\section*{The Kramers--Pasternack recursion with a non-Coulomb core}

The Kramers--Pasternack recursion links three neighbouring radial moments $\langle r^s\rangle$ of a bound state. It gives $\langle r^2\rangle$, which sets the diamagnetic shift, without an integration over the wave function. It assumes that the potential is proportional to $1/r$ at every radius. Here we add a short-range central potential, the core, carry it through the derivation, and obtain the change of $\langle r^2\rangle$ to first order in the core. We then evaluate that change for the Rydberg $s$ states of a model donor in a semiconductor.

\subsection*{Premises and conventions}

A spinless, nonrelativistic particle of charge $-e$ and isotropic mass $m_*$ is bound to a fixed charge $+Ze$ in a medium of constant relative permittivity $\varepsilon$. The units of length and energy are
\begin{equation}
a=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{Zm_*e^2}=\frac{a_0}{Z}\,\frac{\varepsilon m_e}{m_*},
\qquad E_*=\frac{\hbar^2}{m_*a^2},
\label{eq:units}
\end{equation}
where $a_0$ is the Bohr radius. For an electron in vacuum, $a=a_0/Z$. Unless $a$ or a unit is written out, lengths are measured in $a$ and energies in $E_*$. The potential is
\begin{equation}
V(r)=-\frac1r+W(r).
\end{equation}
The core $W$ is real and continuously differentiable for $r\ge0$, and both $W$ and $W'$ fall off at least exponentially. The assumption under study is $W=0$.

Write a bound state as $\psi=u(r)Y_{lm}(\theta,\phi)/r$ with real $u$, and let $\rho=u^2$ be normalised so that $\int_0^\infty\rho\,dr=1$. The energy $E=-1/(2\nu^2)$ defines the effective quantum number $\nu>0$. With $\lambda=l(l+1)$, the radial equation is
\begin{equation}
u''=Qu,\qquad Q=\frac{\lambda}{r^2}-\frac2r+2W+\frac1{\nu^2}.
\label{eq:radial}
\end{equation}
The function $u$ decays exponentially at large $r$. Matching powers of $r$ for the regular solution at the origin gives
\begin{equation}
\rho=C^2r^{2l+2}\left[1-\frac{2r}{l+1}+O(r^2)\right],
\label{eq:origin}
\end{equation}
with a constant $C$. Because $W$ is bounded, it first enters the bracket at order $r^2$. For $W=0$ the bound states have $\nu=n$, an integer larger than $l$, and
\begin{equation}
u_{nl}=\frac{2}{n^2}\sqrt{\frac{(n-l-1)!}{(n+l)!}}\;r\left(\frac{2r}{n}\right)^{l}e^{-r/n}L_{n-l-1}^{2l+1}\!\left(\frac{2r}{n}\right).
\label{eq:coulombu}
\end{equation}
The Laguerre polynomials are normalised by $L_k^j(0)=\binom{k+j}{k}$, so that $C^2=4/n^3$ for $l=0$. A subscript $0$ on an average means that it is taken in one of these Coulomb states.

\subsection*{The recursion with the core kept}

Differentiating $\rho=u^2$ and using Eq.~\eqref{eq:radial} gives $\rho''=2u'^2+2Q\rho$. One more derivative removes $u'^2$ and leaves a linear equation for the density,
\begin{equation}
\rho'''=4Q\rho'+2Q'\rho .
\label{eq:third}
\end{equation}
For a smooth function $f(r)$ define
\begin{equation}
G=f\rho''-f'\rho'+f''\rho-4Qf\rho .
\end{equation}
In the derivative of $G$ the terms $f'\rho''$ and $f''\rho'$ cancel in pairs. Equation~\eqref{eq:third} then removes the remaining derivatives of $\rho$:
\begin{equation}
G'=\left(f'''-4Qf'-2Q'f\right)\rho .
\end{equation}
Choose $f=r^{s+1}$, insert $Q$, and use $4\lambda+1=(2l+1)^2$. The result is
\begin{equation}
\begin{split}
-\frac{G'}{4}=\Big\{&\frac{s+1}{\nu^2}r^s-(2s+1)r^{s-1}+\frac s4\left[(2l+1)^2-s^2\right]r^{s-2}\\
&+2(s+1)r^sW+r^{s+1}W'\Big\}\rho .
\end{split}
\label{eq:local}
\end{equation}

We integrate this from zero to infinity. At infinity $G$ vanishes with $\rho$. Near the origin, Eq.~\eqref{eq:origin} gives
\begin{equation}
G=C^2r^{s+2l+1}\left[s(s-2l-1)+O(r)\right].
\end{equation}
For $s>-2l-1$ this boundary term vanishes, and the same condition makes $\langle r^{s-2}\rangle$ converge. In that range
\begin{equation}
\frac{s+1}{\nu^2}\langle r^s\rangle-(2s+1)\langle r^{s-1}\rangle+\frac s4\left[(2l+1)^2-s^2\right]\langle r^{s-2}\rangle=-S_s ,
\label{eq:general}
\end{equation}
with the source term
\begin{equation}
S_s=\left\langle 2(s+1)r^sW+r^{s+1}W'\right\rangle
=\int_0^\infty W r^s\left[(s+1)\rho-r\rho'\right]dr .
\label{eq:source}
\end{equation}
The second form follows by integrating the term in $W'$ by parts. No expansion in $W$ has been made so far.

\subsection*{Where the assumption enters}

The condition on $s$ comes from the behaviour $\rho\propto r^{2l+2}$ at the origin, Eq.~\eqref{eq:origin}, and is the same with or without the core. The assumption $W=0$ enters Eq.~\eqref{eq:general} in two other places. First, it makes the source $S_s$ vanish, so that the relation closes on powers of $r$. Second, it fixes the energy, so that $\nu$ can be replaced by the integer $n$. With both steps taken and the length $a$ restored, we have the Kramers--Pasternack recursion
\begin{equation}
\frac{s+1}{n^2}\langle r^s\rangle_0-(2s+1)a\langle r^{s-1}\rangle_0+\frac s4\left[(2l+1)^2-s^2\right]a^2\langle r^{s-2}\rangle_0=0,
\label{eq:kp}
\end{equation}
valid for $s>-2l-1$. Starting from $\langle r^0\rangle_0=1$, the cases $s=0,1,2$ give in turn
\begin{equation}
\langle r^{-1}\rangle_0=\frac1{an^2},\qquad
\langle r\rangle_0=\frac a2(3n^2-\lambda),\qquad
\langle r^2\rangle_0=\frac{a^2n^2}{2}(5n^2+1-3\lambda).
\label{eq:moments}
\end{equation}

The downward direction needs one more input, because the coefficient of $\langle r^{-2}\rangle_0$ vanishes at $s=0$. Treat $l$ as a continuous parameter at a fixed number of radial nodes, so that $\partial n/\partial l=1$. The Hellmann--Feynman theorem then gives $\langle r^{-2}\rangle_0=1/[a^2n^3(l+\frac12)]$. The case $s=-1$, allowed for $l\ge1$, reads $\langle r^{-2}\rangle_0=\lambda a\langle r^{-3}\rangle_0$, and therefore
\begin{equation}
\langle r^{-3}\rangle_0=\frac{1}{a^3n^3\,l(l+\frac12)(l+1)},\qquad l\ge1 .
\end{equation}

\subsection*{The first correction}

Return to scaled units and keep $W$. For $s=0,1,2$, which are allowed for every $l$, Eq.~\eqref{eq:general} reads
\begin{align}
\langle r^{-1}\rangle&=\frac1{\nu^2}+S_0,\\
\frac{2}{\nu^2}\langle r\rangle&=3-\lambda\langle r^{-1}\rangle-S_1,\\
\frac{3}{\nu^2}\langle r^2\rangle&=5\langle r\rangle-2\lambda+\frac32-S_2 .
\end{align}
Substituting each line into the next gives
\begin{equation}
\langle r^2\rangle=\frac{\nu^2}{2}(5\nu^2+1-3\lambda)-\frac{5\nu^4}{6}(\lambda S_0+S_1)-\frac{\nu^2}{3}S_2 .
\label{eq:r2}
\end{equation}
The two roles of the assumption are now separate. The first term is the Coulomb formula evaluated at the true energy, and the other two terms come from the source.

Define the quantum defect $\delta$ by $\nu=n-\delta$, so that $E=-1/(2n^2)-\delta/n^3+O(\delta^2)$. The radial problem at fixed $l$ has no degeneracy, and first-order perturbation theory gives the energy shift $\langle W\rangle_0$. To first order in $W$, therefore,
\begin{equation}
\delta=-n^3\langle W\rangle_0 .
\label{eq:defect}
\end{equation}
An attractive core has $\delta>0$. Each $S_s$ already contains one factor of $W$, so at this order it is evaluated with the Coulomb density, and its prefactor is taken at $\nu=n$. The derivative of the first term of Eq.~\eqref{eq:r2} with respect to $\nu$ is $\nu(10\nu^2+1-3\lambda)$. The first-order change $\Delta\langle r^2\rangle$ of the second moment is thus
\begin{equation}
\begin{split}
\Delta\langle r^2\rangle&=-\delta\,n(10n^2+1-3\lambda)+X,\\
X&=-\frac{5n^4}{6}(\lambda S_0+S_1)-\frac{n^2}{3}S_2 .
\end{split}
\label{eq:first}
\end{equation}
We call the term proportional to $\delta$ the energy term and $X$ the source correction. Both are integrals of $W$ against known functions, so the perturbed wave function is not needed.

\subsection*{A core much smaller than the Bohr radius}

To compare the two terms, take the model core
\begin{equation}
W(r)=-w\,e^{-r/b},\qquad w>0,
\label{eq:core}
\end{equation}
and expand the first-order result in $b$ at fixed $n$ and $l$. Since $\int_0^\infty r^ke^{-r/b}dr=k!\,b^{k+1}$, each further power of $r$ in an integrand costs one power of $b$. Equations~\eqref{eq:origin} and \eqref{eq:defect} show that $\delta$ is of order $wb^{2l+3}$. For $s$ states they give
\begin{equation}
\delta=8wb^3\left[1-6b+O(b^2)\right],
\label{eq:deltas}
\end{equation}
in which the two leading terms do not depend on $n$. The bracket in the source, Eq.~\eqref{eq:source}, has the expansion
\begin{equation}
(s+1)\rho-r\rho'=C^2r^{2l+2}\left[(s-2l-1)-\frac{2(s-2l-2)}{l+1}\,r+O(r^2)\right].
\label{eq:bracket}
\end{equation}

For $l\ge1$ the leading source is $S_0=-(2l+1)\langle W\rangle_0[1+O(b)]$, while $S_1$ and $S_2$ carry higher powers of $b$. Hence
\begin{equation}
\Delta\langle r^2\rangle=-\delta\,n\left[10n^2+1-3\lambda+\frac56(2l+1)\lambda+O(b)\right].
\end{equation}
The term $\frac56(2l+1)\lambda$ survives as $b\to0$. For these states, replacing $n$ by $\nu$ in Eq.~\eqref{eq:moments} reproduces the part of the correction that grows as $n^3$, but misses a part proportional to $n$.

For $l=0$ two cancellations occur. The source $S_0$ drops out of $X$ because it is multiplied by $\lambda=0$. In $S_1$ the leading term of Eq.~\eqref{eq:bracket} vanishes, because $s-2l-1=0$. To leading order in $b$, what remains is
\begin{equation}
S_1=2\langle r^2W\rangle_0,\qquad S_2=\langle r^2W\rangle_0,\qquad
\langle r^2W\rangle_0=12b^2\langle W\rangle_0 .
\end{equation}
With Eq.~\eqref{eq:defect} this gives $X=(4b^2\delta/n)(5n^2+1)[1+O(b)]$. Dividing Eq.~\eqref{eq:first} by the Coulomb moment, we find for $s$ states
\begin{equation}
\frac{\Delta\langle r^2\rangle}{\langle r^2\rangle_0}
=-\frac{2\delta}{n}\left[\frac{10n^2+1}{5n^2+1}-\frac{4b^2}{n^2}+O(b^3)\right].
\label{eq:relative}
\end{equation}
For small $b$ and large $n$ the right side approaches $-4\delta/n$. The binding energy $1/(2\nu^2)$ rises by the fraction $2\delta/n$, so in this limit the second moment falls by twice the fraction by which the binding energy rises. The source correction opposes the energy term and is smaller by a factor that approaches $2b^2/n^2$.

\subsection*{From the second moment to the diamagnetic shift}

Apply a uniform magnetic field $B$ along $z$. In the symmetric gauge, with the orbital angular momentum $L_z$ in units of $\hbar$, it adds to the Hamiltonian
\begin{equation}
H_B=\frac{\gamma}{2}L_z+\frac{\gamma^2}{8}D,\qquad D=r^2\sin^2\theta,\qquad
\gamma=\frac{B}{B_*},\qquad B_*=\frac{\hbar}{ea^2}.
\end{equation}
Both $m$ and parity are conserved. We take $m=0$ and even parity, the sector that contains the $s$ states, where the linear term vanishes. In an $s$ state the angular average of $\sin^2\theta$ is $2/3$. If the level is not degenerate with another level of this sector, its shift at order $B^2$ is $\gamma^2\langle r^2\rangle/12$. In laboratory units this is $\sigma B^2$, with
\begin{equation}
\sigma=\frac{e^2a^2}{12m_*}\langle r^2\rangle ,
\label{eq:sigma}
\end{equation}
where $\langle r^2\rangle$ is still the scaled moment. Let $\sigma_0$ be the value obtained with $\langle r^2\rangle_0$, and $\Delta\sigma$ the change due to $\Delta\langle r^2\rangle$. Then $\Delta\sigma/\sigma_0$ is the ratio in Eq.~\eqref{eq:relative}.

The condition of no degeneracy brings in the assumption $W=0$ a third time. For $W=0$ and $n\ge3$, the $ns$ level coincides with the $nd$ level, and $D$ couples the two. Take $n=3$ as an example. Equation~\eqref{eq:moments} gives the second moments 207 for $3s$ and 126 for $3d$, and Eq.~\eqref{eq:coulombu} gives $\int u_{30}r^2u_{32}\,dr=142.3$. The corresponding angular factors are $2/3$, $10/21$ and $-2/(3\sqrt5)$. In the basis $(3s,3d)$,
\begin{equation}
D=\begin{pmatrix} 138.0 & -42.4\\ -42.4 & 60.0\end{pmatrix},
\end{equation}
with eigenvalues 41.4 and 156.6. In a pure Coulomb potential these eigenvalues set the shifts, and the one nearer to the $3s$ diagonal element exceeds it by 13.5 per cent. The core separates $3s$ from $3d$, and the diagonal element then sets the weak-field shift. The limits $W\to0$ and $B\to0$ therefore do not commute. The coefficient $\sigma_0$ is the limit of $\sigma$ for a weak core when the field is sent to zero first.

\subsection*{The field range in which the correction stands out}

The next term of the expansion in the field is of order $B^4$, and the recursion supplies a bound on it. Let $g$ be the distance from the $ns$ level to the nearest other level of its sector. Second-order perturbation theory in $D$ and the completeness of the states $k$, continuum included, give
\begin{equation}
\left|E^{(4)}\right|=\frac{\gamma^4}{64}\left|\sum_{k\ne ns}\frac{|\langle k|D|ns\rangle|^2}{E_{ns}-E_k}\right|
\le\frac{\gamma^4}{64}\,\frac{\langle D^2\rangle-\langle D\rangle^2}{g}.
\label{eq:bound}
\end{equation}
We evaluate the right side at leading order in $W$ and $b$, for $n\ge3$ and $0<\delta\ll1$. The levels of the same shell with $l\ge2$ are shifted by amounts of order $wb^7$ or smaller, against $wb^3$ for the $s$ level. The neighbouring shells lie at a distance of order $1/n^3$. Hence $g=\delta/n^3$, with $\delta$ the defect of the $s$ level.

For $l=0$, the cases $s=3$ and $s=4$ of Eq.~\eqref{eq:kp} give
\begin{equation}
\langle r^3\rangle_0=\frac{5n^4}{8}(7n^2+5),\qquad
\langle r^4\rangle_0=\frac{n^4}{8}(63n^4+105n^2+12).
\end{equation}
The angular average of $\sin^4\theta$ is $8/15$, so the variance of $D$ is
\begin{equation}
v=\frac{8}{15}\langle r^4\rangle_0-\frac49\langle r^2\rangle_0^2=\frac{n^4}{45}(64n^4+265n^2+31).
\end{equation}
The bound in Eq.~\eqref{eq:bound} equals the magnitude $\gamma^2|\Delta\langle r^2\rangle|/12$ of the core correction at the field
\begin{equation}
B_c=B_*\sqrt{\frac{16\,\delta\,|\Delta\langle r^2\rangle|}{3n^3v}} .
\label{eq:bc}
\end{equation}
For small $b$ and large $n$ this approaches $\sqrt{75/2}\;B_*\delta/n^4$. At a field $B$, the $B^4$ term is at most $(B/B_c)^2$ times the core correction. Thus $B\ll B_c$ is a sufficient condition for the core correction to dominate that term.

\subsection*{Size of the correction for a model donor}

Take a single donor with $Z=1$ in an unbounded model semiconductor with one isotropic, parabolic conduction band. We assume an effective mass $m_*=0.07\,m_e$ and a permittivity $\varepsilon=13$. For the core of Eq.~\eqref{eq:core} we assume a depth of 100 meV and a range of 0.5 nm. All the numbers below belong to this model.

The scales are $a=9.83$ nm, $E_*=11.3$ meV and $B_*=6.82$ T, so that $w=8.87$ and $b=0.0509$. The table is computed from the first-order integrals in Eqs.~\eqref{eq:source} and \eqref{eq:defect} with the functions of Eq.~\eqref{eq:coulombu}, without expanding them in $b$. Equations~\eqref{eq:first}, \eqref{eq:sigma} and \eqref{eq:bc} then give the remaining columns.

\begin{center}
\begin{tabular}{cccccc}
\hline
State & $\delta$ & $\sigma_0$ (meV/T$^2$) & $\Delta\sigma$ (meV/T$^2$) & $\Delta\sigma/\sigma_0$ (\%) & $B_c$ (mT)\\
\hline
$3s$ & 0.00693 & 4.19 & −0.0383 & −0.914 & 2.97\\
$5s$ & 0.00693 & 31.9 & −0.176 & −0.552 & 0.429\\
$10s$ & 0.00693 & 507 & −1.40 & −0.277 & 0.0283\\
\hline
\end{tabular}
\end{center}

The three quantum defects agree to within one per cent, as the weak dependence on $n$ in Eq.~\eqref{eq:deltas} leads us to expect. The defect of the $10d$ level is 2.72 × 10⁻⁶ times that of the $10s$ level, in line with the choice $g=\delta/n^3$.

The core lowers the diamagnetic coefficient by less than one per cent in each of the three states, and the limiting form $-4\delta/n$ reproduces each tabulated ratio to within two per cent of its value. Nearly all of the change comes from the energy term. The source correction cancels 0.051 per cent of that term for $3s$ and 0.0046 per cent for $10s$. For these states, replacing $n$ by $n-\delta$ in the Coulomb formula for $\langle r^2\rangle$ therefore gives the first-order correction to better than one per cent.

Equation~\eqref{eq:relative} splits the relative correction into the energy term and the source correction, and the figure shows their magnitudes against $n$, treated as continuous, at fixed $\delta=0.00693$ and $b=0.0509$. The energy term falls nearly as $1/n$ and passes through the tabulated values of $|\Delta\sigma|/\sigma_0$, while the far smaller source correction falls as $1/n^3$. The lower points, computed without expanding in $b$, lie slightly below the leading-order curve for the source correction.

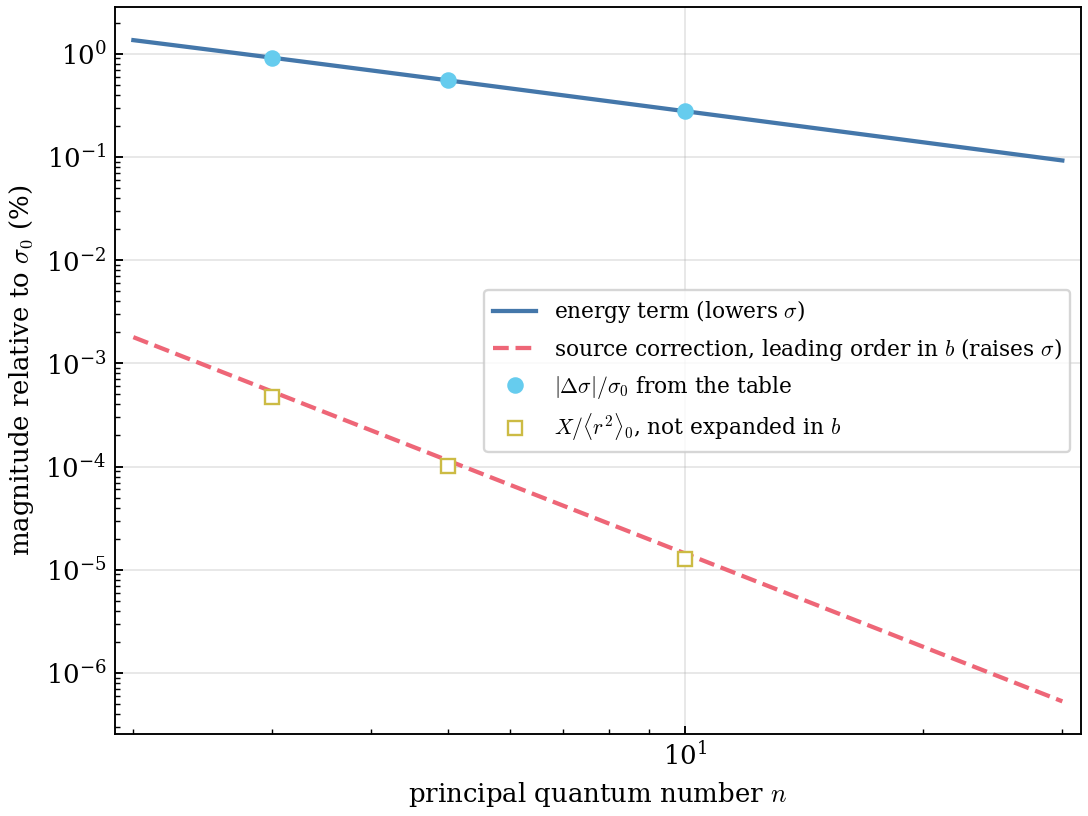

At large $n$ and small $b$, the coefficient $\sigma_0$ grows as $n^4$ and $|\Delta\sigma|$ as $n^3$. The relative correction thus falls as $1/n$, while the field $B_c$ falls as $1/n^4$. For the $10s$ state of the model donor, the uncorrected recursion overestimates the diamagnetic coefficient by 0.277 per cent at first order in the core, and this correction dominates the $B^4$ term for fields well below 0.0283 mT.